**Exercise.** Two electrons, each bound harmonically to its own site, oscillate along fixed directions 45° apart. Weak coupling, without electron transfer, mixes them into two modes with frequencies $\Omega_1,\Omega_2$ and opposite rotatory strengths, $R_2=-R_1$. The map shows $S=R_1\Omega_1+R_2\Omega_2$ to first order in the coupling, for each position of site 2.

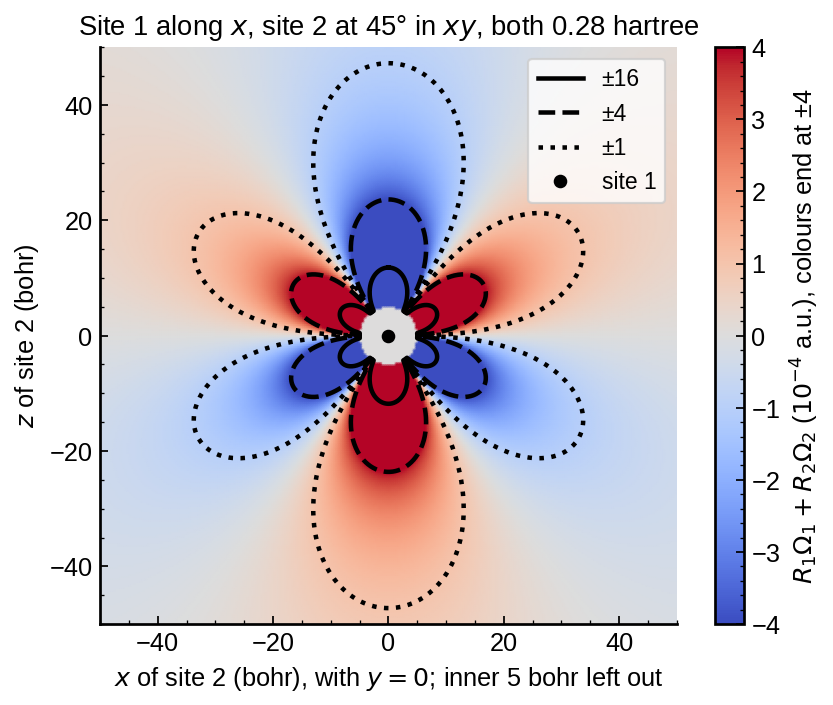

Let $d$ be the distance between the sites. Along any fixed direction, $|R_1|\propto d$.

1. Use the contour tips on the positive $z$ axis to find $p$ in $|S|\propto d^{-p}$.
2. How does the splitting $|\Omega_1-\Omega_2|$ fall with $d$?
3. Predict $S$, with its sign, for site 2 at $(x,z)=(66,36)$ bohr, outside the map.

**Solution.**

1. The dashed and dotted tips lie near 24 and 47 bohr, and $|S|$ drops fourfold between them:

$$p\approx\frac{\ln 4}{\ln(47/24)}\approx 2.$$

The solid tip tests the same law one step further in.

2. Since $S=R_1(\Omega_1-\Omega_2)$, dividing $d^{-2}$ by $d$ leaves a splitting $\propto d^{-3}$, the mark of dipole–dipole coupling.

3. Halve both coordinates to stay on the same ray. The point $(33,18)$ falls on a contour in a red lobe; its line style gives $S$ there. Doubling $d$ quarters that value, so $S\approx+0.25\times10^{-4}$ a.u. Each mode's strength has doubled, but the splitting has shrunk eightfold.